Dear colleague,

Here is the cantilever problem in a form that you can check line by line.

\textbf{Problem.} A glass cantilever of length $L=5\ \mathrm{mm}$ and thickness $t_s=50\ \mu\mathrm{m}$ carries a Terfenol-D film of thickness $t_f=500\ \mathrm{nm}$ on its whole upper face. Treat the pair as a model system with these assumed parameters: Young's moduli $Y_f=50\ \mathrm{GPa}$ and $Y_s=70\ \mathrm{GPa}$, Poisson ratios $\nu_f=0.3$ and $\nu_s=0.2$, and saturation magnetostriction $\lambda_s=0.04\,\%$. The subscript $f$ means film and $s$ substrate. A field turns the saturated magnetization from the width to the length of the cantilever. By how much, and in which direction, does the tip move? How much does the finite film thickness change the answer?

\textbf{Premises.} Both layers are isotropic and linearly elastic, they are perfectly bonded, and linear plate theory with small slopes applies. The mount fixes the position and slope at the centre of the base but exerts no force or moment, so the plate is free to bend in both directions. Magnetic forces and torques from the field are left out of the model.

\textbf{Solution.} Let $x$ run along the length, $y$ along the width, and $z$ from the substrate midplane towards the film.

\emph{Step 1: the strain that the film seeks.} At an angle $\theta$ to the magnetization, the free magnetostrictive strain of an isotropic film is
\begin{equation}
\lambda(\theta)=\tfrac32\lambda_s\left(\cos^2\theta-\tfrac13\right).
\end{equation}
Along $x$ it goes from $-\lambda_s/2$ to $\lambda_s$, and along $y$ from $\lambda_s$ to $-\lambda_s/2$. The changes are therefore $+e$ and $-e$, with
\begin{equation}
e=\tfrac32\lambda_s .
\end{equation}
From here on, all strains and stresses are changes between the two states.

\emph{Step 2: the elastic response.} Try opposite strains in the two directions,
\begin{equation}
\varepsilon_x=\varepsilon_0+Kz,\qquad \varepsilon_y=-\varepsilon_x .
\end{equation}
For such strains the plane-stress law reduces to
\begin{equation}
\sigma_x=-\sigma_y=
\begin{cases}
A_s\,\varepsilon_x & \text{in the substrate},\\
A_f\,(\varepsilon_x-e) & \text{in the film},
\end{cases}
\qquad A_i=\frac{Y_i}{1+\nu_i}.
\end{equation}
If force and moment vanish along $x$, they vanish along $y$ too. The elastic energy is a positive definite quadratic form, so a trial solution that balances both is the solution.

\emph{Step 3: force and moment balance.} Write
\begin{equation}
h=\frac{t_s+t_f}{2},\qquad B=\frac{A_st_s^3+A_ft_f^3}{12}.
\end{equation}
With $N$ the force per width in the film, the two balances are
\begin{equation}
N=A_ft_f(\varepsilon_0+Kh-e)=-A_st_s\varepsilon_0,\qquad BK+hN=0 .
\end{equation}
The second gives $N=-BK/h$. Eliminating $\varepsilon_0$ then yields
\begin{equation}
K=\frac{e}{h+\dfrac{B}{h}\left(\dfrac{1}{A_st_s}+\dfrac{1}{A_ft_f}\right)} .
\end{equation}

\emph{Step 4: the thin film.} To leading order in $t_f/t_s$, the term with $1/(A_ft_f)$ dominates the denominator, while $h\to t_s/2$ and $B\to A_st_s^3/12$. Hence
\begin{equation}
K\simeq\frac{6eA_ft_f}{A_st_s^2}=\frac{9\lambda_sA_ft_f}{A_st_s^2}.
\end{equation}

\emph{Step 5: the tip.} Since $\varepsilon_x=\varepsilon_0-z\,\partial^2w/\partial x^2$, and likewise along $y$, the upward displacement is the saddle $w=-K(x^2-y^2)/2$. For $\lambda_s>0$ the tip centre moves towards the substrate side, by $D=KL^2/2$:
\begin{equation}
D=\frac92\,\lambda_s\,\frac{L^2t_f}{t_s^2}\,\frac{Y_f(1+\nu_s)}{Y_s(1+\nu_f)} .
\end{equation}

\emph{Step 6: numbers.} With units carried through,
\begin{equation}
\begin{aligned}
D&=\frac92\,(0.04\,\%)\,
\frac{(5\ \mathrm{mm})^2\,(500\ \mathrm{nm})}{(50\ \mu\mathrm{m})^2}\,
\frac{(50\ \mathrm{GPa})\,(1+0.2)}{(70\ \mathrm{GPa})\,(1+0.3)}\\
&=5.93\ \mu\mathrm{m}.
\end{aligned}
\end{equation}
The corresponding curvature is $2D/L^2=0.475\ \mathrm{m}^{-1}$, and the tip slope is $2D/L=2.37\ \mathrm{mrad}$.

\emph{Step 7: finite film thickness.} Putting the full $K$ of Step 3 into $KL^2/2$ gives
\begin{equation}
D_{\mathrm{full}}=5.84\ \mu\mathrm{m},
\end{equation}
which is $1.6\,\%$ below the thin-film value. The expansion
\begin{equation}
\frac{D_{\mathrm{full}}}{D}=1+\left(1-\frac{4A_f}{A_s}\right)\frac{t_f}{t_s}+O\!\left(\frac{t_f^2}{t_s^2}\right)
\end{equation}
explains the sign: the longer lever arm raises the deflection, but the added stiffness of the film lowers it more, because here $A_f>A_s/4$.

How far can the thin-film formula be trusted as the film gets thicker? The plot compares $D$ with $D_{\mathrm{full}}$ as $t_f$ varies, for a cantilever of length $5\ \mathrm{mm}$ on a substrate of thickness $50\ \mu\mathrm{m}$, with the elastic constants and $\lambda_s$ of the problem. The two curves nearly coincide at the film thickness of the problem, but for thicker films the straight line of the thin-film formula rises well above the full result.

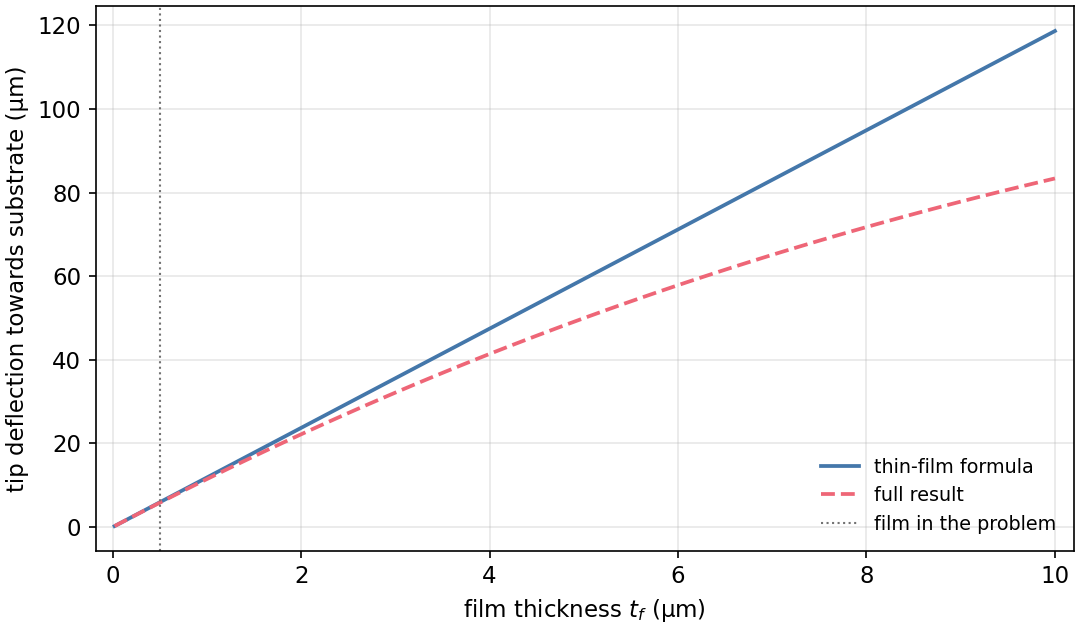

\textbf{Answer.} In this model the tip moves by $5.93\ \mu\mathrm{m}$ towards the substrate side in the thin-film limit, and by $5.84\ \mu\mathrm{m}$ when the film thickness is kept in full.